\section*{Appendix: Yield of a DRAM with interchangeable spare rows}

\subsection*{Problem}

A model DRAM stores 64~Mbit ($1~\mathrm{Mbit}=2^{20}$ bit) in an assumed $N=8192$ regular rows of 8192 cells each, and it has $R=8$ spare rows. The die has an assumed area $A=0.6~\mathrm{cm}^2$. A \emph{repairable} fault is confined to one row, and the mean number of such faults per die is $L=3$. A \emph{chip-kill} fault makes the die unusable regardless of the spares; its assumed density is $D_K=0.25~\mathrm{cm}^{-2}$. Densities refer to the whole die area, so the two mean fault counts are $L=D_LA$ and $K=D_KA$. The premises are:
\begin{enumerate}
\item The numbers $n$ of repairable faults and $m$ of chip-kill faults on a die are independent Poisson variables with means $L$ and $K$.
\item Any spare can replace any row, and each repairable fault uses one spare, even if another fault lies in the same row.
\item The spares are fault-free.
\item Every replacement succeeds, and $A$, $L$ and $K$ do not depend on $R$.
\end{enumerate}

(a) Derive the yield, defined as the probability that a die works after repair, and evaluate it with and without the spares. (b) Find the smallest number of spares that covers the repairable faults with a probability of at least $s=0.99$. (c) For $R=8$, find the largest density $D_L$ that meets this target, and the sensitivity of the yield to each density. (d) Find the change in yield when faults in one row share a spare, and when the spares can also be faulty.

\subsection*{Solution}

\paragraph{(a) Yield.}
By premise 1,
\begin{equation}
P(n=j)=p_j(L)=\frac{e^{-L}L^j}{j!},\qquad P(m=0)=e^{-K}.
\end{equation}
By premises 2 to 4, a die works when $m=0$ and $n\le R$, and fails otherwise. The events $n=0,1,\dots,R$ are mutually exclusive, so the probability that the spares suffice is
\begin{equation}
S_R(L)=P(n\le R)=\sum_{j=0}^{R}p_j(L).
\label{eq:spares-suffice}
\end{equation}
Since $n$ and $m$ are independent, their probabilities multiply:
\begin{equation}
Y_R=e^{-K}S_R(L)=e^{-K}\sum_{j=0}^{R}\frac{e^{-L}L^j}{j!}.
\label{eq:spares-yield}
\end{equation}

The data of the model give
\begin{align}
K&=(0.25~\mathrm{cm}^{-2})(0.6~\mathrm{cm}^2)=0.15,\\
D_L&=\frac{3}{0.6~\mathrm{cm}^2}=5~\mathrm{cm}^{-2}.
\end{align}
Without spares the sum has a single term, and $Y_0=e^{-(K+L)}=4.29\,\%$. With eight spares,
\begin{equation}
Y_8=0.8607\times 0.9962=85.74\,\%,
\end{equation}
which is 20.0 times $Y_0$. The remaining loss splits into two disjoint parts,
\begin{equation}
1-Y_R=\left(1-e^{-K}\right)+e^{-K}\left(1-S_R\right).
\end{equation}
Of all dies, $13.93\,\%$ have a chip-kill fault, and $0.33\,\%$ have none but run out of spares.

\paragraph{(b) Number of spares.}
Equation~\eqref{eq:spares-yield} shows that the $R$th spare adds
\begin{equation}
Y_R-Y_{R-1}=e^{-K}p_R(L)>0.
\end{equation}
The yield therefore rises with $R$. Because the $p_j$ sum to one, it tends to $e^{-K}=86.07\,\%$. For $L=3$, Eqs.~\eqref{eq:spares-suffice} and \eqref{eq:spares-yield} give:
\begin{center}
\begin{tabular}{ccc}
\hline
$R$ & $S_R$ & $Y_R$ (\%)\\
\hline
0 & 0.0498 & 4.29\\
2 & 0.4232 & 36.42\\
4 & 0.8153 & 70.17\\
6 & 0.9665 & 83.19\\
7 & 0.9881 & 85.05\\
8 & 0.9962 & 85.74\\
9 & 0.9989 & 85.98\\
\hline
\end{tabular}
\end{center}
Since $S_7<s<S_8$, eight is the smallest number of spares that meets the target. A ninth would add 0.23 percentage points of yield.

\paragraph{(c) Tolerable fault density.}
Differentiation gives $dp_0/dL=-p_0$ and $dp_j/dL=p_{j-1}-p_j$ for $j\ge1$. The derivative of Eq.~\eqref{eq:spares-suffice} thus telescopes, and with $S_R(0)=1$,
\begin{equation}
\frac{dS_R}{dL}=-p_R(L),\qquad
S_R(L)=1-\int_0^L\frac{t^Re^{-t}}{R!}\,dt.
\label{eq:spares-slope}
\end{equation}
Hence $S_R$ falls monotonically from one to zero as $L$ grows, and $S_8(L^*)=s$ has a single root. Numerical solution gives $L^*=3.507$, so the largest density is
\begin{equation}
D_L^*=\frac{L^*}{A}=\frac{3.507}{0.6~\mathrm{cm}^2}=5.85~\mathrm{cm}^{-2},
\end{equation}
which lies $16.9\,\%$ above the present density. At the present densities, Eqs.~\eqref{eq:spares-yield} and \eqref{eq:spares-slope} give
\begin{align}
\frac{\partial Y_8}{\partial D_L}&=-Ae^{-K}p_8(L)=-0.00418~\mathrm{cm}^2,\\
\frac{\partial Y_8}{\partial D_K}&=-AY_8=-0.514~\mathrm{cm}^2.
\end{align}
To first order, an increase in $D_K$ costs $S_8/p_8=123$ times as much yield as the same increase in $D_L$.

The mean number $L$ of repairable faults is varied in the figure, which shows the yield $Y_R$ for zero to eight spares at fixed $K=0.15$. All curves start at the chip-kill limit $e^{-K}=86.07\,\%$; without spares the yield falls exponentially, while added spares keep it near this limit up to ever larger $L$. With eight spares, the present value $L=3$ lies on this plateau, and the yield drops below the fraction $s=0.99$ of the limit only beyond $L^*=3.507$.

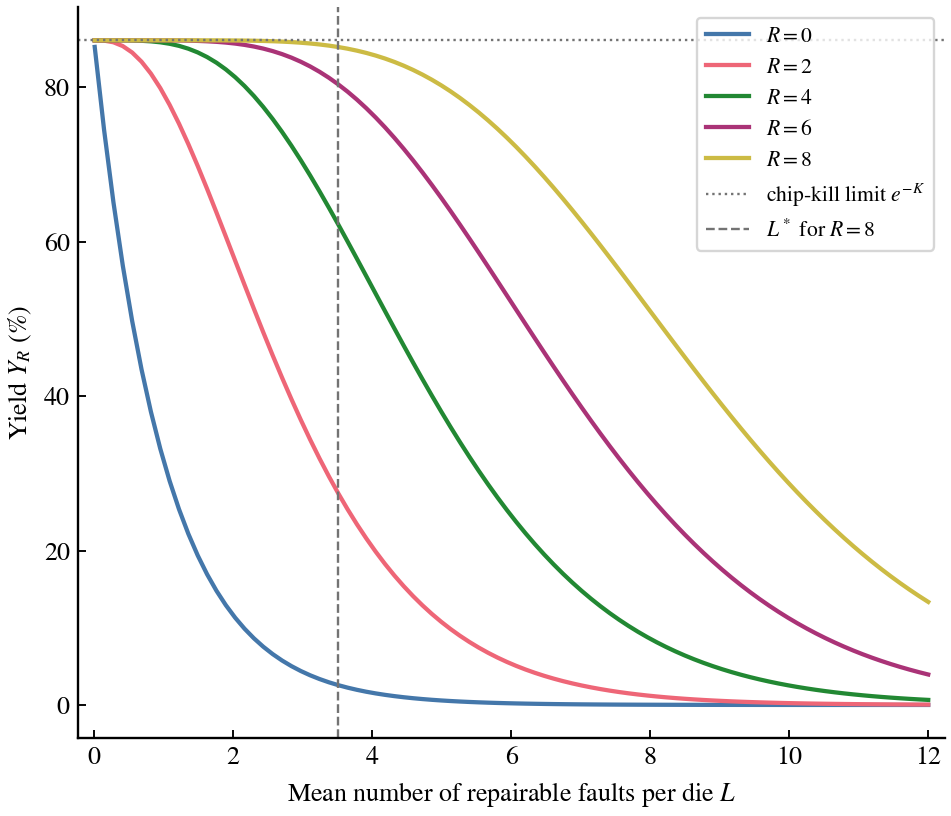

\paragraph{(d) Shared and faulty spares.}
Let each regular row receive an independent Poisson number of faults with mean $L/N$, and let one spare repair a whole row. A row is then faulty with probability
\begin{equation}
q=1-e^{-L/N}=3.66 \times 10^{-4}.
\end{equation}
Among $T$ rows exposed to faults, the number of faulty rows is binomial. The probability of at most $R$ faulty rows and no chip-kill fault is
\begin{equation}
\widetilde Y(T)=e^{-K}\sum_{j=0}^{R}\binom{T}{j}q^j(1-q)^{T-j}.
\end{equation}
With fault-free spares, $T=N$. If each spare is also independently faulty with probability $q$, a die with $a$ faulty regular rows and $b$ faulty spares can be repaired when $a\le R-b$. This is the condition $a+b\le R$ on $T=N+R$ rows. For $R=8$,
\begin{align}
\widetilde Y(N)-Y_8&=1.02 \times 10^{-5},\\
\widetilde Y(N+R)-Y_8&=-1.02 \times 10^{-5}.
\end{align}
Sharing raises the yield of the model, and faults in the spares more than cancel this gain. Both net changes are smaller in magnitude than one hundredth of a percentage point, against the yield $Y_8=85.74\,\%$ from Eq.~\eqref{eq:spares-yield}.